Dear colleague,

The imaginary-frequency Green's function of a level and the retarded function that governs your tunnelling spectra are two sets of values of one analytic function, and that function is fixed by one non-negative spectral weight. I derive this below, prove that the imaginary-frequency values determine the retarded function uniquely, and then carry out the continuation for a level coupled to a CO stretch vibration.

## Premises and conventions

I set $\hbar=1$, so frequencies are energies and times are inverse energies. The temperature is positive and $\beta=1/k_BT$. The premises are these.

1. The Hamiltonian $H$ is time independent and conserves the electron number $N$. The system is in grand-canonical equilibrium: with $K=H-\mu N$, averages are $\langle O\rangle=Z^{-1}\,\mathrm{Tr}\,(e^{-\beta K}O)$, where $Z=\mathrm{Tr}\,e^{-\beta K}$.
2. $K$ has a complete orthonormal set of eigenstates $|n\rangle$ of definite electron number, with eigenvalues $K_n$, and $Z$ is finite.
3. The operator $c$ removes an electron from the level of interest and obeys $\{c,c^\dagger\}=cc^\dagger+c^\dagger c=1$.

None of them restricts the strength of the interactions. I let $K$ generate both time evolutions, $c(\tau)=e^{\tau K}ce^{-\tau K}$ in imaginary time and $c(t)=e^{iKt}ce^{-iKt}$ in real time, so that energies are measured from the chemical potential $\mu$. The Matsubara function is defined by

$$\mathcal G(\tau)=\begin{cases}-\langle c(\tau)\,c^\dagger\rangle, & 0<\tau<\beta,\\ +\langle c^\dagger\,c(\tau)\rangle, & -\beta<\tau<0,\end{cases}\tag{1}$$

and the retarded function, with the unit step $\theta$, by

$$G^R(t)=-i\,\theta(t)\,\langle\{c(t),c^\dagger\}\rangle .\tag{2}$$

## The spectral function and its weight

For each pair of eigenstates I define a squared matrix element, a transition energy and a weight:

$$M_{mn}=|\langle m|c^\dagger|n\rangle|^2,\qquad E_{mn}=K_m-K_n,\qquad W_{mn}=\frac{M_{mn}}{Z}\left(e^{-\beta K_n}+e^{-\beta K_m}\right).$$

When $M_{mn}\neq0$, the state $m$ has one electron more than $n$, so $E_{mn}$ is the energy needed to add that electron, counted from $\mu$. The spectral function collects the weights at their energies:

$$A(\omega)=\sum_{m,n}W_{mn}\,\delta(\omega-E_{mn}).\tag{3}$$

Each $W_{mn}$ is a squared modulus times positive factors, so $A\ge0$. To find the total weight, sum the first Boltzmann term over $m$ and the second over $n$. Completeness gives $\sum_mM_{mn}=\langle n|cc^\dagger|n\rangle$ and $\sum_nM_{mn}=\langle m|c^\dagger c|m\rangle$, and premise 3 then gives

$$\int A(\omega)\,d\omega=\langle cc^\dagger\rangle+\langle c^\dagger c\rangle=1.\tag{4}$$

Thus $A$ is a probability distribution over transition energies. Any series whose terms are bounded by a constant times $W_{mn}$ converges absolutely and uniformly, and I use this below to exchange sums with integrals and limits.

The two Boltzmann factors are related by $e^{-\beta K_m}=e^{-\beta K_n}e^{-\beta E_{mn}}$. With the Fermi function $f(\omega)=1/(e^{\beta\omega}+1)$, each weight therefore splits as

$$\frac{M_{mn}e^{-\beta K_n}}{Z}=[1-f(E_{mn})]\,W_{mn},\qquad \frac{M_{mn}e^{-\beta K_m}}{Z}=f(E_{mn})\,W_{mn}.\tag{5}$$

The first part belongs to adding an electron to the thermally occupied state $n$, the second to removing one from the thermally occupied state $m$. So $(1-f)A$ is the addition spectrum, $fA$ is the removal spectrum, and the occupation of the level is $\langle c^\dagger c\rangle=\int fA\,d\omega$.

## From imaginary time to the Lehmann representation

Take $0<\tau<\beta$, write the trace in (1) as a sum over $n$, and insert the states $m$ between the two operators. Since $\langle n|c(\tau)|m\rangle=e^{-\tau E_{mn}}\langle n|c|m\rangle$,

$$\mathcal G(\tau)=-\frac1Z\sum_{m,n}M_{mn}\,e^{-\beta K_n}\,e^{-\tau E_{mn}}.\tag{6}$$

As $\tau$ runs from $0$ to $\beta$, the product of the two exponentials moves monotonically from $e^{-\beta K_n}$ to $e^{-\beta K_m}$. Each term is therefore bounded in modulus by $W_{mn}$, and the series may be integrated term by term.

The same steps applied to the second line of (1), at the negative argument $\tau-\beta$, give

$$\mathcal G(\tau-\beta)=\frac1Z\sum_{m,n}M_{mn}\,e^{-\beta K_m}\,e^{-(\tau-\beta)E_{mn}}=-\mathcal G(\tau).$$

The function is antiperiodic, so its Fourier series contains the frequencies for which $e^{i\omega_k\beta}=-1$. These are the fermionic Matsubara frequencies, and I define the coefficients by

$$\omega_k=\frac{(2k+1)\pi}{\beta},\qquad \mathcal G(i\omega_k)=\int_0^\beta e^{i\omega_k\tau}\,\mathcal G(\tau)\,d\tau,$$

with $k$ any integer. Each term of (6) calls for the integral

$$\int_0^\beta e^{(i\omega_k-E)\tau}\,d\tau=\frac{e^{(i\omega_k-E)\beta}-1}{i\omega_k-E}=-\frac{1+e^{-\beta E}}{i\omega_k-E}.\tag{7}$$

Its minus sign cancels the one in (6), and the factor $1+e^{-\beta E_{mn}}$ turns $e^{-\beta K_n}$ into $e^{-\beta K_n}+e^{-\beta K_m}$. What remains is the weight $W_{mn}$:

$$\boxed{\;\mathcal G(i\omega_k)=\sum_{m,n}\frac{W_{mn}}{i\omega_k-E_{mn}}=\int\frac{A(\omega)\,d\omega}{i\omega_k-\omega}\;}\tag{8}$$

This is the Lehmann representation. No denominator vanishes, because $E_{mn}$ is real and $|\omega_k|\ge\pi/\beta$.

## One function of complex frequency

Equation (8) gives the values at $z=i\omega_k$ of the function

$$G(z)=\int\frac{A(\omega)\,d\omega}{z-\omega},\qquad \mathrm{Im}\,z\neq0.\tag{9}$$

Three of its properties follow from $A\ge0$ and the unit weight (4).

**It is analytic off the real axis.** Each term obeys $W_{mn}/|z-E_{mn}|\le W_{mn}/|\mathrm{Im}\,z|$. The series of analytic terms thus converges uniformly on any region that keeps a finite distance from the axis, and its sum is analytic by Weierstrass's theorem. The same bound gives $|G(z)|\le1/|\mathrm{Im}\,z|$.

**It vanishes at infinity in each half-plane $\mathrm{Im}\,z\ge d>0$.** Choose a finite set of terms such that the others have a total weight below some small $\sigma$. Those others contribute less than $\sigma/d$, while the finite set tends to zero as $|z|\to\infty$. Since $\sigma$ is arbitrary, $G\to0$ uniformly in the half-plane.

**It decays as $1/z$ in each sector $|\mathrm{Im}\,z|\ge\kappa|z|$ with $\kappa>0$.** There $|z/(z-\omega)|\le1/\kappa$, and this ratio tends to $1$ at fixed $\omega$. Dominated convergence gives $zG(z)\to\int A\,d\omega=1$. The coefficient of the tail is the anticommutator of premise 3.

## The retarded function is its boundary value

Now insert the eigenstates into (2). The product $\langle c(t)c^\dagger\rangle$ carries the factor $e^{-\beta K_n}$ and the product $\langle c^\dagger c(t)\rangle$ carries $e^{-\beta K_m}$, while both oscillate as $e^{-iE_{mn}t}$. The anticommutator adds them, so the same weights appear:

$$G^R(t)=-i\,\theta(t)\sum_{m,n}W_{mn}\,e^{-iE_{mn}t}.$$

For $\mathrm{Im}\,z>0$ the factor $e^{izt}$ decays at large positive $t$, and $-i\int_0^\infty e^{i(z-E)t}dt=1/(z-E)$. Hence $\int e^{izt}G^R(t)\,dt=G(z)$. Putting $z=\omega+i\eta$ and letting $\eta$ fall to zero gives the Fourier transform, in the sense of distributions:

$$\boxed{\;G^R(\omega)=G(\omega+i0)\;}\tag{10}$$

At finite $\eta$ the imaginary part of (9) is

$$A_\eta(\omega)\equiv-\frac1\pi\,\mathrm{Im}\,G(\omega+i\eta)=\int A(\omega')\,\frac{\eta/\pi}{(\omega-\omega')^2+\eta^2}\,d\omega'.\tag{11}$$

The kernel is a Lorentzian of unit area, which tends to a delta function as $\eta\to0$. Therefore $A(\omega)=-\pi^{-1}\,\mathrm{Im}\,G^R(\omega)$. Because $A$ is real, $G(z^*)=G(z)^*$, and the function jumps across the real axis by $G(\omega+i0)-G(\omega-i0)=-2\pi iA(\omega)$.

## The continuation is unique

Suppose you are handed the numbers $\mathcal G(i\omega_k)$ and find an analytic function that passes through them. That does not yet make it $G$: the function $-e^{\beta z}G(z)$ is also analytic off the axis and takes the same value at every $i\omega_k$. A condition at infinity removes this freedom.

**Theorem (Baym–Mermin).** Let $d=\pi/2\beta$. Let $F(z)$ be analytic for $\mathrm{Im}\,z>0$, let $F(i\omega_k)=\mathcal G(i\omega_k)$ for all $k\ge0$, and let $F\to0$ uniformly as $|z|\to\infty$ in $\mathrm{Im}\,z\ge d$. Then $F=G$ in the upper half-plane.

A function that falls as $1/z$ throughout that half-plane meets the last condition, and I showed above that $G$ meets it too. For the proof, shift the variable and form the difference

$$\Phi(u)=F(u+id)-G(u+id),\qquad \mathrm{Im}\,u\ge0.$$

It is analytic on this closed half-plane and vanishes at infinity, so $|\Phi|$ is bounded by some constant $C$. It has zeros at $u=iy_k$, where $y_k=\omega_k-d=(2k+\tfrac12)\pi/\beta$ is positive. I divide out the first $L$ of them with the product

$$B_L(u)=\prod_{k=0}^{L-1}\frac{u-iy_k}{u+iy_k}.$$

Each factor has modulus $1$ for real $u$, tends to $1$ at infinity, and has its pole in the lower half-plane. The simple zeros of $B_L$ are cancelled by zeros of $\Phi$, so $\Phi/B_L$ is analytic for $\mathrm{Im}\,u\ge0$. It is bounded by $C$ on the real axis and vanishes at infinity. The maximum-modulus principle, applied to half-discs of growing radius, then gives

$$|\Phi(u)|\le C\,|B_L(u)|$$

for every $L$, with the same $C$. Now take $u=iy$ with $0<y<y_0$. Using $1-x\le e^{-x}$ on each factor,

$$|B_L(iy)|=\prod_{k=0}^{L-1}\left(1-\frac{2y}{y_k+y}\right)\le\exp\left(-\sum_{k=0}^{L-1}\frac{2y}{y_k+y}\right).$$

Since $y_k$ grows linearly with $k$, the sum diverges like the harmonic series, and the right side tends to zero as $L\to\infty$. Thus $\Phi$ vanishes on a whole segment of the imaginary axis. By the identity theorem for analytic functions, $F-G$ vanishes throughout the upper half-plane, which completes the proof. The mirror argument with the negative frequencies covers the lower half-plane.

The Matsubara values therefore determine $G(z)$, then $G^R$ through (10), and then $A$ through (11). The proof needs infinitely many of them. If you know the first $L$ values alone, you may add to $F$ any multiple of

$$\frac{1}{(z+i\omega_0)^2}\prod_{k=0}^{L-1}\frac{z-i\omega_k}{z+i\omega_k}$$

without changing those values, the analyticity or the $1/z$ tail.

## What a tunnelling probe reads

Couple the level with amplitude $v$ to a probe electrode of free electrons, with constant density of states $\rho$, the same temperature and chemical potential $\mu+U$. I work to lowest order in $v$, and I assume that the system stays in the equilibrium of premise 1 and that its energies do not depend on $U$. With $\Gamma=2\pi|v|^2\rho$, the golden rule and (5) give the rate at which electrons enter the level as $\Gamma\int[1-f(\omega)]A(\omega)f(\omega-U)\,d\omega$. They leave at the rate $\Gamma\int f(\omega)A(\omega)[1-f(\omega-U)]\,d\omega$. The products of Fermi functions cancel in the difference, so the net particle current $J$ and its derivative are

$$J=\Gamma\int A(\omega)\,[f(\omega-U)-f(\omega)]\,d\omega,\qquad \frac1\Gamma\frac{dJ}{dU}=\int\frac{\beta\,A(\omega)\,d\omega}{4\cosh^2[\beta(\omega-U)/2]}.\tag{12}$$

Under these premises your differential conductance is proportional to the same $A$ that enters (8), averaged over a thermal window.

## A level coupled to a CO stretch vibration

I model the junction by one spinless level, at energy $\varepsilon$ from $\mu$, coupled linearly to a harmonic vibration of frequency $\Omega$ that stands for the CO stretch:

$$K=\varepsilon\,c^\dagger c+\Omega\,b^\dagger b+\lambda\,c^\dagger c\,(b+b^\dagger),\qquad [b,b^\dagger]=1.$$

The substrate fixes $\mu$ and the temperature of both level and vibration. Its tunnelling amplitude is set to zero in $K$, so the results are those of the model's weak-tunnelling limit.

For the empty level, $K$ reduces to $K_0=\Omega b^\dagger b$. For the occupied level it reduces to $K_1=\varepsilon+K_0+\lambda(b+b^\dagger)$. Put $s=\lambda/\Omega$, $g=s^2$ and $D=e^{-s(b^\dagger-b)}$, so that $DbD^\dagger=b+s$. Completing the square gives

$$K_1=\tilde\varepsilon+DK_0D^\dagger,\qquad \tilde\varepsilon=\varepsilon-g\Omega.$$

Both sectors have the same oscillator ladder, so the oscillator's partition function cancels from the occupation of the level, which is $p=f(\tilde\varepsilon)$. Since $c^\dagger$ annihilates the occupied sector, the trace in (1) runs over the empty one for $0<\tau<\beta$:

$$\mathcal G(\tau)=-(1-p)\,\langle e^{\tau K_0}e^{-\tau K_1}\rangle_0=-(1-p)\,e^{-\tilde\varepsilon\tau}\,\langle e^Xe^Y\rangle_0 .$$

Here $\langle\cdots\rangle_0$ is the thermal average with $K_0$, and

$$X=-s\,(b^\dagger e^{\Omega\tau}-b\,e^{-\Omega\tau}),\qquad Y=s\,(b^\dagger-b).$$

For operators linear in $b$ and $b^\dagger$, Wick's theorem gives $\langle e^Xe^Y\rangle_0=\exp\left(\tfrac12\langle X^2\rangle_0+\tfrac12\langle Y^2\rangle_0+\langle XY\rangle_0\right)$. With the Bose occupation $\nu=1/(e^{\beta\Omega}-1)$, the averages are $\langle X^2\rangle_0=\langle Y^2\rangle_0=-g(2\nu+1)$ and $\langle XY\rangle_0=g(\nu+1)e^{-\Omega\tau}+g\nu e^{\Omega\tau}$. Therefore

$$\mathcal G(\tau)=-(1-p)\exp\left[-\tilde\varepsilon\tau-g(2\nu+1)+g(\nu+1)e^{-\Omega\tau}+g\nu e^{\Omega\tau}\right].\tag{13}$$

I expand this with the generating function of the modified Bessel functions, $e^{q(\xi+1/\xi)/2}=\sum_lI_l(q)\,\xi^l$, where $l$ runs over all integers. The choice $q=2g\sqrt{\nu(\nu+1)}$ and $\xi=e^{\beta\Omega/2}e^{-\Omega\tau}$ gives

$$\mathcal G(\tau)=-(1-p)\sum_lP_l\,e^{-E_l\tau},\qquad E_l=\tilde\varepsilon+l\Omega,\qquad P_l=e^{-g(2\nu+1)}\,e^{l\beta\Omega/2}\,I_l(q).$$

Comparison with (13) as $\tau\to0$ shows that $\sum_lP_l=1$, and $I_{-l}=I_l$ gives $P_{-l}=e^{-l\beta\Omega}P_l$. Transforming each term with (7), and using $(1-p)e^{-\beta\tilde\varepsilon}=p$, I obtain

$$\mathcal G(i\omega_k)=\sum_l\frac{a_l}{i\omega_k-E_l},\qquad a_l=(1-p)P_l+p\,P_{-l}.\tag{14}$$

The $a_l$ are positive and sum to $1$. Replacing $i\omega_k$ by $z$ in (14) thus yields a function of the form (9), analytic off the axis and vanishing at infinity as the theorem requires. It is therefore the continuation, and

$$G^R(\omega)=\sum_l\frac{a_l}{\omega-E_l+i0},\qquad A(\omega)=\sum_la_l\,\delta(\omega-E_l).$$

By (5), the part $(1-p)P_l$ of each line adds an electron while the vibration gains $l$ quanta. The part $pP_{-l}$ removes an electron while the vibration gains $-l$ quanta.

## Numerical illustration

Take a temperature of 300 K and three assumed model parameters: a stretch quantum $\Omega$ of 250 meV, a coupling $\lambda$ of 200 meV and a bare level $\varepsilon$ at 200 meV. All numbers below belong to this model. The coupling constant $g$ is 0.64, the shifted level $\tilde\varepsilon$ lies at 40 meV, its occupation $p$ is 0.175, and the Bose occupation $\nu$ is 6.31 × 10⁻⁵. The lines from $l=-2$ to $l=3$ are:

| $l$ | $E_l$ (meV) | addition, $(1-p)P_l$ | removal, $pP_{-l}$ | weight $a_l$ |
|---|---|---|---|---|
| −2 | -460 | 3.55 × 10⁻¹⁰ | 0.0190 | 0.0190 |
| −1 | -210 | 1.76 × 10⁻⁵ | 0.0592 | 0.0592 |
| 0 | 40 | 0.435 | 0.0925 | 0.527 |
| 1 | 290 | 0.278 | 3.74 × 10⁻⁶ | 0.278 |
| 2 | 540 | 0.0890 | 7.55 × 10⁻¹¹ | 0.0890 |
| 3 | 790 | 0.0190 | 1.02 × 10⁻¹⁵ | 0.0190 |

These six lines carry 99.2 percent of the unit weight. The definition (3) gives the weights without any continuation: diagonalising $K_1$ in the lowest 20 oscillator states yields 0.278 for $l=1$ and 0.0592 for $l=-1$, in agreement with the table.

The Matsubara values can likewise be had in two ways, by numerical integration of (13) against $e^{i\omega_k\tau}$ or by the sum over lines (14). In units of eV$^{-1}$ they are:

| $k$ | $\omega_k$ (meV) | real part, integral | real part, sum | imaginary part, integral | imaginary part, sum |
|---|---|---|---|---|---|
| 0 | 81.2 | −3.360 | −3.360 | −5.603 | −5.603 |
| 1 | 244 | −0.9123 | −0.9123 | −2.808 | −2.808 |
| 2 | 406 | −0.4903 | −0.4903 | −1.968 | −1.968 |

To see how finely these values encode the spectrum, split the $l=1$ line into two halves at $E_1\pm\Delta$, with $\Delta$ chosen as 30 meV. The new spectrum is still non-negative and of unit weight, and (9) changes by

$$\delta G(z)=\frac{a_1\Delta^2}{(z-E_1)(z-E_1-\Delta)(z-E_1+\Delta)}.$$

At $z=i\omega_k$ each factor in the denominator grows in modulus with $|\omega_k|$, so no Matsubara value changes by more than the one at $k=0$. That change has modulus 0.0092 eV$^{-1}$, or 0.14 percent of $|\mathcal G(i\omega_0)|$.

Near the real axis, at a chosen distance $\eta$ of 10 meV, the same splitting lowers $A_\eta(E_1)$ of (11) from 8.89 to 0.918 eV$^{-1}$. Your signal $\Gamma^{-1}dJ/dU$ of (12), taken at $U=E_1$, falls from 2.69 to 1.96 eV$^{-1}$. The two spectra thus differ by 27 percent in the conductance at this sideband, while their Matsubara values differ at every frequency by at most 0.14 percent of $|\mathcal G(i\omega_0)|$.

The sideband at $E_1$ becomes lower and wider but remains a single peak, because the thermal window does not resolve its two halves, and the other peaks, spaced by $\Omega$, barely change. The curves show the signal (12) against $U$ at 300 K for the six lines of the first table, with the $l=1$ line whole and with it split by $\Delta$ of 30 meV to either side.

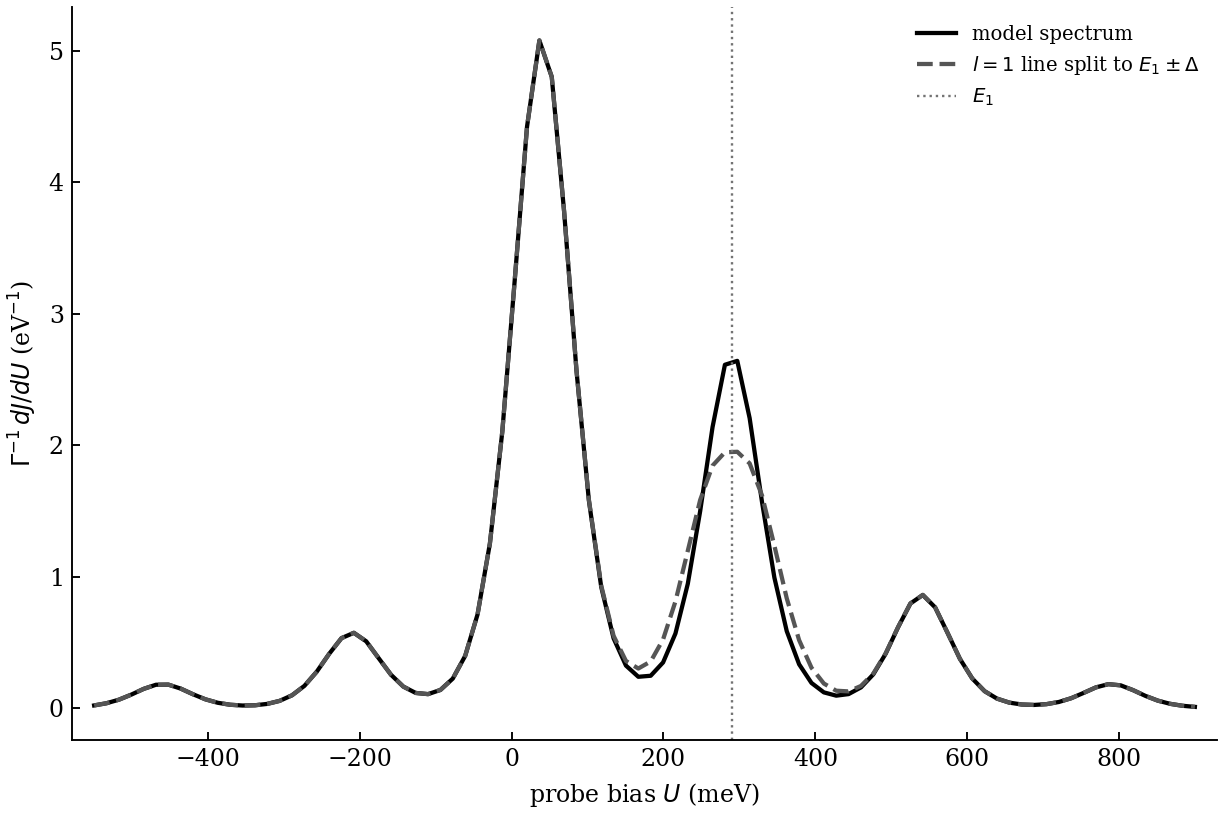

